Residual electron density in a nitride buffer compensated by a deep acceptor: limits and scaling

Result

A buffer contains N_D shallow donors and N_T deep acceptors per unit volume. If N_T > N_D and free carriers are left out of the charge balance, the electron density is

n₀ = n₁N_D/(N_T − N_D),  n₁ = gN_C exp(−Δ/kT).  (1)

Here Δ = E_C − E_T is the depth of the acceptor level below the conduction band edge, and g is the degeneracy of the neutral acceptor divided by that of the negative one. N_C = 2(m_n kT/2πħ²)^(3/2) is the effective density of states for electron mass m_n. At n = n₁ half the acceptors are charged and the Fermi level lies at E_F = E_T + kT ln g.

With the electron charge kept in the balance, the density n obeys

n₀/(1 + η) < n < n₀,  η = n₁N_T/(N_T − N_D)².  (2)

Since η = n₀/N_D + n₀/(N_T − N_D), equation (1) holds when n₀ is small compared with both N_D and N_T − N_D.

Premises and proof

The buffer is uniform, neutral and in thermal equilibrium. Its bands are parabolic and obey Boltzmann statistics, so n = N_C exp[−(E_C − E_F)/kT] ≪ N_C. The acceptors are independent and have two charge states, neutral and negative. Energies, masses, g and impurity densities do not depend on temperature. Donors are fully ionised and holes are omitted until equation (10).

The negative and neutral states have statistical weights in the ratio exp[(E_F − E_T)/kT]/g = n/n₁. The charged fraction is therefore f = n/(n + n₁), and neutrality reads

n + N_T n/(n + n₁) = N_D.  (3)

Dropping the first term gives f = N_D/N_T, which is (1). Keeping it gives

n(N_T − N_D + n₁ + n) = n₁N_D.  (4)

For N_T > N_D this says n₀/n = 1 + (n₁ + n)/(N_T − N_D), so n < n₀. Replacing n by n₀ on the right raises that side to 1 + η, which proves (2).

Dimensionless form

Equation (3) links four densities, so three ratios describe it:

y = n/N_T,  x = N_D/N_T,  ε = n₁/N_T.

It becomes

y + y/(y + ε) = x,  (5)

and η = ε/(1 − x)². Temperature, level depth, mass and degeneracy enter through the single group ε. Multiplying n₁, N_D and N_T by a common factor multiplies n by that factor. Multiplying N_D and N_T by a common factor at fixed n₁ leaves n₀ unchanged and divides η by that factor.

Limits and leading corrections

In each limit the other parameter is held fixed.

(a) ε → 0, x < 1, acceptors in excess:
n = n₀[1 − η + (1 + x)η² + …]

(b) ε → 0, x = 1, equal densities:
n = √(n₁N_D) [1 − √ε/2 + …]

(c) ε → 0, x > 1, donors in excess:
n = (N_D − N_T)[1 + η + …]

(d) ε → ∞, acceptors emptied thermally:
n = N_D[1 − 1/ε + (1 + x)/ε² + …]

(e) x → 0, few donors:
n = N_D [ε/(1 + ε)] [1 + x/(1 + ε)² + …]

(f) x → ∞, few acceptors:
n = N_D − N_T + n₁N_T/N_D + …

For (a), put r = n/n₀ in (4):

r = 1/[1 + η(1 − x + xr)].  (6)

Iteration from r = 1 gives 1 − η and then the second-order term. For (b), equation (5) becomes y² + εy − ε = 0, with positive root √(ε + ε²/4) − ε/2.

For (c) and (f), write (5) as y = x − 1 + ε/(y + ε) and insert y ≈ x − 1 on the right. The last term tends to ε/(x − 1) in (c) and to ε/x in (f).

For (d) and (e), y ≪ ε, and (5) expands to y(1 + 1/ε) = x + y²/ε² + …. One iteration gives (e), and expanding that in 1/ε gives (d).

Crossovers

All six limits lie on one curve:

n = √(n₁N_D) exp(−arsinh s),  s = (N_T − N_D + n₁)/(2√(n₁N_D)).  (7)

To prove it, put n = w√(n₁N_D) in (4). Then w² + 2sw = 1, that is, s = −sinh(ln w).

For s ≫ 1, w ≈ 1/(2s), and for s ≪ −1, w ≈ 2|s|. For n₁ ≪ N_D the passage from (a) to (c), defined by |s| ≤ 1, occupies a window in N_T of full width 4√(n₁N_D), centred on N_D − n₁. Across it n changes by the factor exp(2 arsinh 1) = 3 + 2√2.

At fixed x < 1, regime (a) ends at η = 1, or ε = (1 − x)². There (6) gives r = 1/2 for x → 0 and r = (√5 − 1)/2 for x → 1. For x > 1 the passage from filled acceptors (c) to empty ones (d) is marked by f = 1/2. This means y = ε, which by (5) is the line ε = x − 1/2.

The temperature at which η = 1 is

T× = T₁/W(A^(2/3)),  T₁ = 2Δ/(3k),  A = gN_C(T₁)N_T/(N_T − N_D)²,  (8)

where W is the principal branch of the Lambert function. Indeed, with u = T₁/T one has η = A(u eᵘ)^(−3/2), so η = 1 requires u eᵘ = A^(2/3).

Sensitivity and activation energy

Differentiating (3), with C = N_T f(1 − f), gives

(n + C) d ln n = dN_D − f dN_T + C d ln n₁.  (9)

The sensitivity to acceptor doping is ∂ ln n/∂ ln N_T = −fN_T/(n + C). In regime (a), f → x and it tends to −1/(1 − x). In regime (b), n = N_T(1 − f) with 1 − f ≈ √ε, and it approaches −1/(2√ε).

Because n₁ ∝ T^(3/2) exp(−Δ/kT), the Arrhenius energy is

E_a = −∂ ln n/∂(1/kT) = θ(Δ + 3kT/2),

θ = C/(n + C) = 1/[1 + (n + n₁)²/(n₁N_T)].

Inserting the leading densities gives θ ≈ 1 − η in (a), θ → 1/2 in (b) and θ ≈ η in (c).

Neutral donors and holes

Let the donors have binding energy E_d and a twofold degenerate neutral state. Let the gap be E_g, and define N_V like N_C with the hole mass m_p. Neutrality becomes

n + N_T f = N_D/(1 + n/n_d) + n₁p₁/n,  (10)

with n_d = (N_C/2) exp(−E_d/kT) and p₁ = (N_V/g) exp[−(E_g − Δ)/kT]. The last term of (10) is the hole density p.

For n ≪ n_d the neutral donors number κn, where κ = N_D/n_d. Without holes, (10) then reduces to (3) with both n and n₁ multiplied by 1 + κ, a substitution that leaves f unchanged. Hence n₀ is unaffected, η becomes (1 + κ)η, and the leading densities in (b) and (c) are divided by √(1 + κ) and 1 + κ respectively.

In regime (a), electrons, neutral donors and holes together shift N_D in (1) by p − (1 + κ)n. Since ∂ ln n₀/∂N_D = 1/[N_D(1 − x)], evaluating the shift at n = n₀ gives, to first order,

n/n₀ = 1 − (1 + κ)η + p₁N_T/N_D².  (11)

The hole term adds the condition N_D ≫ √(p₁N_T) to the range of (1).

Numbers for Fe-doped GaN

Take T = 300 K, with 3 × 10¹⁶ cm⁻³ of Si, 7 × 10¹⁶ cm⁻³ of O and 10¹⁸ cm⁻³ of Fe. The gap is 3.44 eV (compiled value, Wing 2021). Each Si or O atom is assumed to be one donor, and each Fe atom one acceptor. The assumed model parameters are Δ = 0.6 eV, g = 1, E_d = 30 meV for both donors, and masses m_n and m_p of 0.2 and 1.5 free-electron masses. The following results are the model's.

N_C = 2.24 × 10¹⁸ cm⁻³ and n₁ = 1.87 × 10⁸ cm⁻³, so x = 0.100 and ε = 1.87 × 10⁻¹⁰. Equation (1) gives

n₀ = 2.08 × 10⁷ cm⁻³,

with the Fermi level 0.657 eV below the conduction band edge and E_a = 0.639 eV. Deepening the level by kT ln 10 = 59.5 meV divides n₀ by ten.

With κ = 0.284, the corrections in (11) are (1 + κ)η = 2.96 × 10⁻¹⁰ and p₁N_T/N_D² = 9.0 × 10⁻⁴⁵.

The table varies the Fe density at fixed N_D. Densities are in cm⁻³. The columns s, n and θ refer to fully ionised donors, and n_κ is (7) with the substitution for neutral donors.

N_T/N_D | s | n₀ | n | n_κ | θ
10 | 1.04 × 10⁵ | 2.08 × 10⁷ | 2.08 × 10⁷ | 2.08 × 10⁷ | 1
1.1 | 1160 | 1.87 × 10⁹ | 1.87 × 10⁹ | 1.87 × 10⁹ | 1.00
1.0001 | 1.16 | 1.87 × 10¹² | 1.61 × 10¹² | 1.56 × 10¹² | 0.878
1 | 2.16 × 10⁻⁵ | undefined | 4.32 × 10¹² | 3.81 × 10¹² | 0.500
0.9999 | −1.16 | undefined | 1.16 × 10¹³ | 9.34 × 10¹² | 0.122
0.99 | −116 | undefined | 1.00 × 10¹⁵ | 7.79 × 10¹⁴ | 1.85 × 10⁻⁵

The largest density in the table has n/n_d = 0.0028 and n/N_C = 4.5 × 10⁻⁴, so the premises n ≪ n_d and n ≪ N_C are met.

The density n levels off at √(n₁N_D) = 4.32 × 10¹² cm⁻³ as the acceptor excess vanishes, whereas n₀ keeps rising. The figure shows n from (7) between the two bounds of (2) as the Fe density is varied, at T = 300 K and with N_D = 1.00 × 10¹⁷ cm⁻³ of fully ionised donors. The three curves merge, and (1) holds, once (N_T − N_D)/N_D is well above 4.3 × 10⁻⁵, where η = 1.

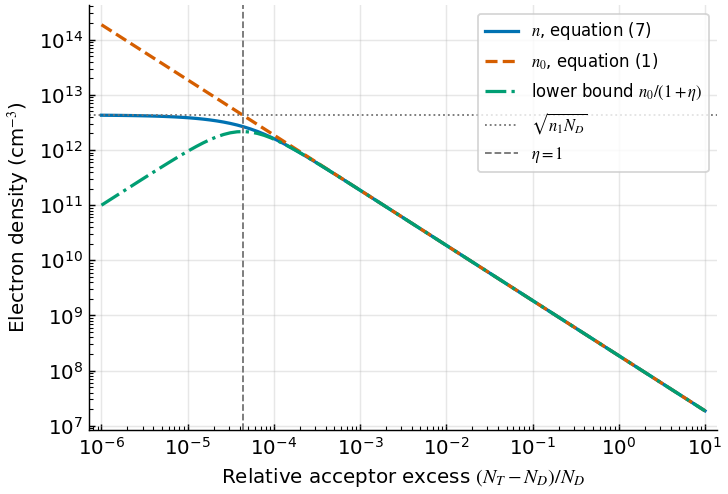

For fully ionised donors the crossover window has width 1.73 × 10¹³ cm⁻³, a fraction 1.73 × 10⁻⁴ of N_D. The sensitivity ∂ ln n/∂ ln N_T has magnitude 1.11 at the stated Fe density and 1.16 × 10⁴ at N_T = N_D. Equation (8) gives T× = 1860 K at the stated Fe density, falling to 757 K at N_T/N_D = 1.1.